1. Beside the definition of J

Let N be a linear map from d_in × d_in to d_out × d_out matrices. Fix orthonormal bases, take transposes in them, and write |i,j⟩ = |i⟩ ⊗ |j⟩ with the input factor first. "Positive" means positive semidefinite. N is completely positive if id ⊗ N preserves positivity for a reference system of any finite dimension. With the unnormalised vector |Ω⟩ = Σ_i |i,i⟩, the Choi matrix is

J = (id ⊗ N)(|Ω⟩⟨Ω|) = Σ_ij |i⟩⟨j| ⊗ N(|i⟩⟨j|).

Since Tr(ρᵀ|i⟩⟨j|) = ρ_ij, linearity gives

N(ρ) = Tr_in[(ρᵀ ⊗ I)J].  (1)

The ij entry of Tr_out J is Tr N(|i⟩⟨j|), so N preserves the trace iff Tr_out J = I. Neither statement has used positivity.

2. Beside "eigenvectors give Kraus operators"

Let J be Hermitian, with nonzero eigenvalues λ_k and orthonormal eigenvectors |e_k⟩. Define ⟨j|K_k|i⟩ = √|λ_k| ⟨i,j|e_k⟩. Then (1) becomes

N(ρ) = Σ_k sgn(λ_k) K_k ρ K_k†.  (2)

If J ≥ 0, every sign is plus. This is the Kraus form, and it is completely positive because conjugation by I ⊗ K_k preserves positivity. Conversely, complete positivity applied to |Ω⟩⟨Ω| gives J ≥ 0. Any set of m Kraus operators writes J as a sum of m terms of rank at most one, so m ≥ rank J. The eigenvectors attain this bound, and rank J ≤ d_in d_out.

3. Beside "the evolution is completely positive"

The assumption examined here supplies this hypothesis: system and environment E start in a product state ρ ⊗ σ, with σ independent of ρ. Take E finite-dimensional and let a unitary U act on both. Then N(ρ) = Tr_E[U(ρ ⊗ σ)U†], and

J = Tr_E[(I ⊗ U) W (I ⊗ U†)],  W = |Ω⟩⟨Ω| ⊗ σ.  (3)

W is positive, and unitary conjugation and the partial trace keep it so. The product assumption thus enters through W ≥ 0.

4. Beside "product state", when it is dropped

Let the initial state be ρ ⊗ σ + χ. The correlation χ is Hermitian, has both partial traces zero, and is taken to be the same for every preparation. Call ρ allowed if this joint state is positive. The output is N(ρ) + Δ, where

Δ = Tr_E(UχU†),  Tr Δ = 0.

Its linear extension to arbitrary matrices A, and the corresponding Choi matrix, are

N′(A) = N(A) + Δ Tr A,  J′ = J + I ⊗ Δ.  (4)

If the allowed states include a neighbourhood of a full-rank state, they span all matrices and this extension is unique. Equations (1) and (2) hold for N′ and J′, and Tr_out J′ = I.

In (3), W becomes W′ = |Ω⟩⟨Ω| ⊗ σ + I ⊗ χ. Its partial trace over E has rank one, so a positive W′ would have to factorise as |Ω⟩⟨Ω| ⊗ σ′. Tracing out reference and system would give σ′ = σ, hence χ = 0. Every nonzero χ therefore breaks the argument of comment 3, and the sign of J′ must be found from its spectrum.

5. Beside "J ≥ 0": the first correction

Let P project onto the kernel of J, let g be the smallest nonzero eigenvalue of J, and let ‖·‖ be the operator norm. By Weyl's inequality the nonzero eigenvalues stay positive if ‖Δ‖ < g. For ‖Δ‖ ≪ g, degenerate perturbation theory moves the zero eigenvalues to the eigenvalues of

P(I ⊗ Δ)P  (5)

on the kernel, with a remainder of order ‖Δ‖²/g. A channel of full Choi rank thus keeps a Kraus form under weak correlations. A channel of lower rank loses it at first order if (5) has a negative eigenvalue.

6. Beside "minimal number": the cascade

Model a transmon by levels |0⟩, |1⟩, |2⟩, in the interaction picture. Assume Lindblad decay at zero temperature with separate jump operators √Γ |0⟩⟨1| and √(2Γ) |1⟩⟨2|, the rate ratio 2 being an assumed parameter. The populations obey

dρ₂₂/dt = −2Γρ₂₂,  dρ₁₁/dt = 2Γρ₂₂ − Γρ₁₁,

the trace is conserved, and each coherence ρ_jk decays at the rate (j + k)Γ/2. With η = exp(−Γt), the solution has the Kraus operators

K₀ = diag(1, √η, η),
K₁ = √(1 − η) |0⟩⟨1|,
K₂ = √[2η(1 − η)] |1⟩⟨2|,
K₃ = (1 − η) |0⟩⟨2|.

The vectors (I ⊗ K_k)|Ω⟩ lie along

|u(η)⟩ = |0,0⟩ + √η |1,1⟩ + η |2,2⟩,  |1,0⟩,  |2,1⟩,  |2,0⟩.

They are mutually orthogonal, so for 0 < η < 1 the Choi rank is 4 out of a possible 9.

7. Beside "environment": a correlated defect

Add a static defect with two states |+⟩ and |−⟩, assumed equally likely, which set Γ to Γ₊ or Γ₋, with Γ₊ > Γ₋ > 0. Each resulting channel N₊ or N₋ is realised by extending the isometry |ψ⟩ → Σ_k K_k|ψ⟩ ⊗ |k⟩ to a unitary on the transmon and an initially uncorrelated reservoir. U applies the unitary that the defect selects.

Without correlation, N = (N₊ + N₋)/2. For t > 0 the vectors |u(η₊)⟩ and |u(η₋)⟩ are independent, so J has rank 5. Its kernel is spanned by |0,1⟩, |0,2⟩, |1,2⟩ and

|v⟩ = √(η₊η₋) |0,0⟩ − (√η₊ + √η₋) |1,1⟩ + |2,2⟩,

because ⟨v|u(η)⟩ = (√η − √η₊)(√η − √η₋).

Now let transmon and defect start in

½(ρ + X) ⊗ |+⟩⟨+| + ½(ρ − X) ⊗ |−⟩⟨−|,  X = ε(|2⟩⟨2| − |0⟩⟨0|).

Both marginals are unchanged, but for ε > 0 level 2 is paired preferentially with fast decay. The allowed states satisfy ρ ± X ≥ 0. For |ε| < 1/3 they include a neighbourhood of I/3, so N′ is unique.

Here Δ = (N₊ − N₋)(X)/2. Both channels leave |0⟩⟨0| fixed and send |2⟩⟨2| to diag((1 − η)², 2η(1 − η), η²), each with its own η. With D = η₋ − η₊ > 0 and S = η₊ + η₋, subtraction gives

Δ = diag(Δ₀, Δ₁, Δ₂) = (εD/2) diag(2 − S, 2(S − 1), −S).  (6)

8. Beside the signs in (2)

I ⊗ Δ is diagonal in the product basis, so (5) is diagonal in the four kernel vectors. Its eigenvalues are Δ₁, Δ₂, Δ₂ and

μ = [η₊η₋Δ₀ + (√η₊ + √η₋)²Δ₁ + Δ₂] / [η₊η₋ + (√η₊ + √η₋)² + 1].

The first three have no higher-order corrections, since |0,1⟩, |0,2⟩ and |1,2⟩ are eigenvectors of both J and I ⊗ Δ.

For ε > 0, Δ₂ is negative at every t > 0. For ε < 0, Δ₁ is negative while S > 1. In either case N′ has no Kraus form, however small |ε| is. For ε > 0, equation (2) contains the upward jumps |2⟩⟨0| and |2⟩⟨1|, each with the negative weight Δ₂.

No negative probability results for an allowed input, whose joint state is positive. In particular, the final population of level 2 is

½(ρ₂₂ + ε)η₊² + ½(ρ₂₂ − ε)η₋²,  (7)

and allowed inputs have ρ₂₂ ≥ |ε|. The input |0⟩⟨0|, for which N′ would return the population Δ₂, is not allowed.

9. Beside the size of the correction

Assume the model parameters 1/Γ₊ = 20 μs, 1/Γ₋ = 60 μs and ε = 0.001. At t = 10 μs, η₊ = 0.607 and η₋ = 0.846, and (6) gives

Δ₀ = 6.56 × 10⁻⁵,  Δ₁ = 1.09 × 10⁻⁴,  Δ₂ = −1.74 × 10⁻⁴.

Diagonalising J gives g = 0.00971, so ‖Δ‖/g = 0.018. The first-order value μ = 3.93 × 10⁻⁵ compares with 3.85 × 10⁻⁵ from diagonalising J′. The five positive and four zero eigenvalues of J have become seven positive and two negative ones.

The Choi matrix of any completely positive map has a nonnegative diagonal entry at |0,2⟩, so it differs from J′ by at least |Δ₂| in norm. At these parameters ‖Δ‖ = |Δ₂|, so J itself attains the bound: the distance from J′ to the nearest completely positive map's Choi matrix is 1.74 × 10⁻⁴.

As a function of time,

|Δ₂| = (ε/2)[exp(−2Γ₋t) − exp(−2Γ₊t)].

It starts as ε(Γ₊ − Γ₋)t and peaks at t = ln(Γ₊/Γ₋)/[2(Γ₊ − Γ₋)] = 16.5 μs, where it equals 1.92 × 10⁻⁴.

Time t is varied in the plot, which follows the four eigenvalues of J′ that come from the kernel of J, at fixed 1/Γ₊ = 20 μs, 1/Γ₋ = 60 μs and ε = 0.001. The twofold eigenvalue Δ₂ is negative at every t > 0, while Δ₁ turns negative where S = 1, at t = 22.9 μs. The first-order value μ stays close to the result of diagonalising J′ and changes sign earlier, so all four eigenvalues are negative at the later times shown.

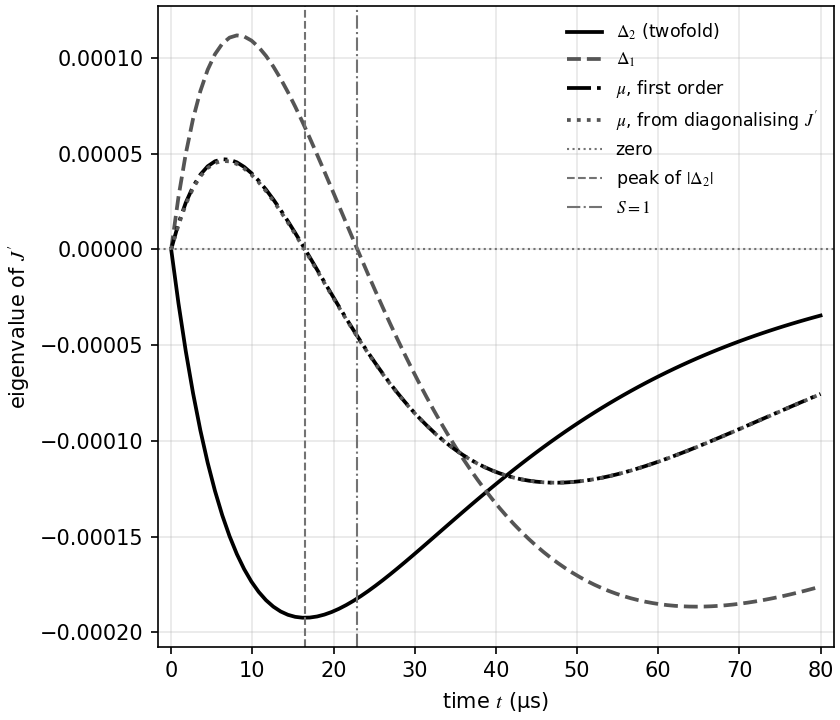

By (7), the correlation lowers the final population of level 2 by the fraction

(ε/ρ₂₂)(η₋² − η₊²)/(η₋² + η₊²).

At t = 10 μs this is 0.096 % for the input I/3. For the allowed input diag(1 − ε, 0, ε), whose entire level-2 population is paired with fast decay, it is 32 %, independent of ε.